Optimal number of traps in a leakage path

An electron can cross an oxide film in one long tunnelling hop or in several shorter hops from trap to trap. Each extra trap shortens the hops, which raises the current, but it must also be present at a suitable place, which lowers the chance of the path. The balance of these two effects fixes the number of traps in the best path.

Result

Let d be the film thickness, N the trap density, w the volume within which a trap counts as suitably placed, and k the decay constant of the electron's amplitude in the oxide. Because a probability is the square of an amplitude, a hop of length s carries the factor exp(−2ks). With

p = Nw ≪ 1 and L = ln(1/p) > 0,

the current weight of a path with n traps is

J(n) = J₀ pⁿ exp[−2kd/(n+1)].

For continuous n ≥ 1 the best path has

n + 1 = √(2kd/L),

and its current weight is

ln(J_best/J₀) = L − 2√(2kdL).

This optimum lies in the range n ≥ 1 when √(2kd/L) ≥ 2, that is, when kd ≥ 2L.

The model behind the weight

Consider a straight chain of n traps between the two electrodes. It has n+1 hops, whose lengths add up to d. Two factors make up its weight.

The first factor is the current that the chain carries if it exists. The model sets this current by the slowest hop, which is the longest one. The longest of n+1 lengths is at least as large as their mean, d/(n+1), and equals it when all the lengths are equal. Equal spacing therefore gives the largest current for a given n, with the factor exp[−2kd/(n+1)].

The second factor is the chance that the chain exists. Around each of the n equally spaced sites, draw a cell of volume w. Traps are placed independently with mean density N, so the number of traps in a cell follows a Poisson distribution with mean Nw. The chance of finding at least one is

1 − exp(−Nw).

This lies between Nw − (Nw)²/2 and Nw. Replacing it by p = Nw thus makes a relative error of at most about Nw/2 when Nw ≪ 1. For disjoint cells the chances are independent and multiply to pⁿ.

Three simplifications complete the model. A trap anywhere in its cell gives the same current as a trap at the ideal site. The volume w and the decay constant k are the same for every hop and every n. The prefactor J₀, a current density, does not depend on n.

It is convenient to count hops instead of traps. Put m = n + 1. Then

ln(J/J₀) = −(m−1)L − 2kd/m.

The first term is the cost of finding the traps, and the second is the cost of the slowest hop. Write M for the value of m at the optimum. M is a real number, not necessarily an integer.

First derivation: stationary point and curvature

Step 1. Treat n as a continuous variable and define

F(n) = ln(J/J₀) = −nL − 2kd/(n+1).

Step 2. Differentiate once. The derivative of −nL is −L. The derivative of −2kd/(n+1) is +2kd/(n+1)². Hence

F′(n) = −L + 2kd/(n+1)².

The two terms have a direct reading. One more trap costs L in the logarithm of the chance, and it returns 2kd/(n+1)² through shorter hops, per unit change of n.

Step 3. Set F′(n) = 0. This gives

(n+1)² = 2kd/L.

Since n+1 is positive, the positive root applies:

M = n + 1 = √(2kd/L).

Step 4. Differentiate again:

F″(n) = −4kd/(n+1)³.

This is negative for every n > −1, so F is strictly concave there. A strictly concave function has at most one stationary point, and that point is its global maximum. The root in Step 3 is therefore the best path length among all continuous values.

Step 5. Insert M into F. The trap term is

−(M−1)L = L − ML = L − √(2kdL),

because L√(2kd/L) = √(2kdL). The hop term is

−2kd/M = −2kd √(L/(2kd)) = −√(2kdL).

Their sum is

ln(J_best/J₀) = L − 2√(2kdL).

Step 6. Check the range. If M ≥ 2, the maximum lies at n ≥ 1 and the result holds as stated. If M < 2, F′ is negative for all n ≥ 1, so the best value within n ≥ 1 is n = 1, and its weight is ln(J/J₀) = −L − kd.

Second derivation: two costs with a fixed product

This route uses no derivative. It starts from the hop count m and looks at two positive quantities:

a = mL,
b = 2kd/m.

Step 1. Express the weight through them. Since (m−1)L = a − L,

ln(J/J₀) = L − (a + b).

L does not depend on m. The largest current thus belongs to the smallest sum a + b.

Step 2. Multiply the two quantities:

ab = mL · 2kd/m = 2kdL.

The hop count has cancelled. Changing m moves cost from one quantity to the other while their product stays fixed.

Step 3. Use the algebraic identity

(a + b)² = (a − b)² + 4ab.

With the fixed product this becomes

(a + b)² = (a − b)² + 8kdL.

The square (a − b)² cannot be negative. Both a and b are positive, so

a + b ≥ √(8kdL) = 2√(2kdL),

with equality if and only if a = b.

Step 4. Solve a = b:

mL = 2kd/m, hence m² = 2kd/L and M = √(2kd/L).

Step 5. Put the smallest sum into Step 1:

ln(J_best/J₀) = L − 2√(2kdL).

Step 6. Find the price of missing the optimum. For any m > 0,

a + b − 2√(ab) = (√a − √b)² = L(m − M)²/m.

Therefore

ln(J/J₀) = L − 2√(2kdL) − L(m − M)²/m.

This identity holds for all positive m. It also settles the range n ≥ 1: a value M ≥ 2 is allowed and makes the last term vanish.

The equality a = b gives a compact form of the optimum. The slowest hop then has the factor exp(−ML) = p^(n+1), while the chance of the chain is pⁿ. Their product is

J_best/J₀ = p^(2n+1), with n = M − 1.

What each route assumes

Both routes share the premises of the model:

• traps are placed independently, their cells do not overlap, and p = Nw ≪ 1;
• the slowest hop sets the current of a chain;
• k, w and J₀ are the same for all path lengths;
• n may take any real value in the allowed range.

The first route also assumes that the logarithm of the weight can be differentiated with respect to n. It needs the negative second derivative to turn a stationary point into a global maximum. It does not need the special form 1/m of the hop cost. Suppose the hop cost were B/m^q, with B and q positive. The stationary condition would become L = qB/m^(q+1), with the solution

m = (qB/L)^(1/(q+1)).

The second derivative, −q(q+1)B/m^(q+2), would still be negative. For q = 1 and B = 2kd this returns M.

The second route assumes that L, k and d are positive, that a is proportional to m and that b is proportional to 1/m. These proportionalities make the product ab independent of m. With a hop cost B/m^q the product would be LB m^(1−q), which depends on m unless q = 1, and Step 3 would no longer give a fixed bound. In return, the route needs no smoothness, and its bound also covers integer m.

From continuous n to whole traps

A real chain has a whole number of traps. To choose it, compare m hops with m + 1 hops:

ln[J(m+1 hops)/J(m hops)] = −L + 2kd/m − 2kd/(m+1)
= −L + 2kd/[m(m+1)].

The extra trap pays when 2kd/L > m(m+1). Since m(m+1) grows with m, the best whole number of hops satisfies

m(m−1) ≤ 2kd/L ≤ m(m+1).

At an equality, two neighbouring chains have the same weight. For m = 1 the rule reads 2kd/L ≤ 2: a film with kd < L is crossed best without any trap.

Worked example: a model HfO₂ film

Take a model HfO₂ film with thickness d = 10 nm and trap density N = 10²⁰ cm⁻³. The decay constant k = 2.5 nm⁻¹ and the cell volume w = 0.1 nm³ are assumed parameters. The results below therefore belong to the model, not to the material.

Step 1. The chance of a suitably placed trap is

p = Nw = 0.0100.

The relative error from using p in place of 1 − exp(−p) is p/[1 − exp(−p)] − 1 = 0.501 %.

Step 2. The logarithm is

L = ln(1/p) = 4.61.

Step 3. The hop cost of the film without traps is

2kd = 50.

Step 4. The condition kd ≥ 2L is met, since kd = 25 and 2L = 9.21. The continuous optimum is

M = √(2kd/L) = 3.30, so n = 2.30.

The matching hop length is d/M = 3.03 nm.

Step 5. The weight at the continuous optimum is

ln(J_best/J₀) = -25.74, or J_best/J₀ = 6.60 × 10⁻¹².

Step 6. For whole numbers of traps, the model gives:

n = 0: hop length 10 nm, ln(J/J₀) = -50.00
n = 1: hop length 5 nm, ln(J/J₀) = -29.61
n = 2: hop length 3.33 nm, ln(J/J₀) = -25.88
n = 3: hop length 2.50 nm, ln(J/J₀) = -26.32
n = 4: hop length 2 nm, ln(J/J₀) = -28.42
n = 5: hop length 1.67 nm, ln(J/J₀) = -31.36

If the cells are cubes with faces parallel to the electrodes, their edge is shorter than the hop length in every line, so they do not overlap.

The two-trap chain is the best one. The integer rule agrees: 2kd/L = 10.9 lies between 2·3 = 6 and 3·4 = 12. The two-trap value lies below the continuous optimum by L(3 − M)²/3 = 0.134, as the identity in the second derivation requires.

Step 6 compares whole numbers of traps, which are marked here as points on the continuous curve of ln(J/J₀) against n, together with the trap term −nL and the hop term −2kd/(n+1), for fixed d = 10 nm, N = 10²⁰ cm⁻³, k = 2.5 nm⁻¹ and w = 0.1 nm³. The trap term falls steadily with n, while the hop term rises steeply at first and then ever more slowly. Their sum has a flat maximum at n = 2.30, and the point for two traps is the highest, just above the one for three.

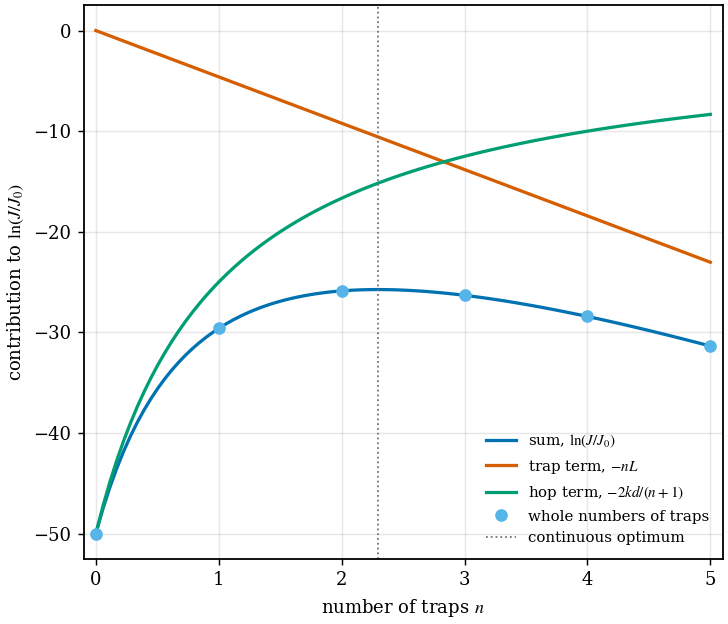

Step 7. Suppose the weights of these six path lengths are added. The sum is at least the largest term and at most six times that term. Its logarithm can therefore exceed that of the best chain by at most ln 6 = 1.79. Here the excess is 0.561.

How the assumed parameters enter

The decay constant enters M as √k. The cell volume enters through the logarithm L. If w is made ten times larger, L falls by ln 10, and the continuous optimum moves from n = 2.30 to n = 3.66. 

What the result says about ageing

Let stress create traps, so that N grows while k, w, d and J₀ stay fixed. Since L = −ln(Nw), a change of ln N changes L by the same amount with the opposite sign. Differentiating the optimum gives

d ln J_best/d ln N = −d/dL [L − 2√(2kdL)] = √(2kd/L) − 1 = n.

The slope of ln J_best against ln N equals the number of traps in the continuous best path. For a chain with a fixed whole number of traps the slope is also n, because J is proportional to Nⁿ.

As N rises, L falls and n = √(2kd/L) − 1 rises. The slope therefore steepens during stress. In the model film, doubling N raises the continuous optimum current by the factor 5.39. A chain fixed at two traps would gain a factor of 2² = 4.

Doubling N also changes the best whole number of traps. The ratio 2kd/L rises to 12.8, which is above 12 and below 20, so the three-trap chain takes over. From the old two-trap chain to the new three-trap chain, the current weight rises by the factor 5.16.

What the result says about thickness

At fixed N, k, w and J₀,

d ln J_best/dd = −√(2kL/d) = −2k/M.

The local decay with thickness is weaker than that of a single hop by the factor M. In the model film, ln J_best falls by 1.52 per nm at the given thickness, while the weight of the path without traps falls by 2k = 5 per nm.

Problems with solutions

Problem 1. Over what range of thickness is the two-trap chain the best one, if p and k keep their values in the model film?

Solution. Two traps mean m = 3. The integer rule requires 6 ≤ 2kd/L ≤ 12, hence

3L/k ≤ d ≤ 6L/k.

The range runs from 5.53 nm to 11.1 nm.

Problem 2. At what trap density does the three-trap chain overtake the two-trap chain in the model film?

Solution. The two weights are equal when 2kd/L = 12, so L = kd/6. Since L = −ln(Nw),

N = (1/w) exp(−kd/6) = 1.55 × 10²⁰ cm⁻³.

This is 1.55 times the given density.

Problem 3. The slope of ln J_best against ln N is n at the continuous optimum. Express 2kd through this slope and L.

Solution. From n + 1 = √(2kd/L) it follows that

2kd = (n+1)² L.

If p is known, the slope thus fixes the product kd within the model.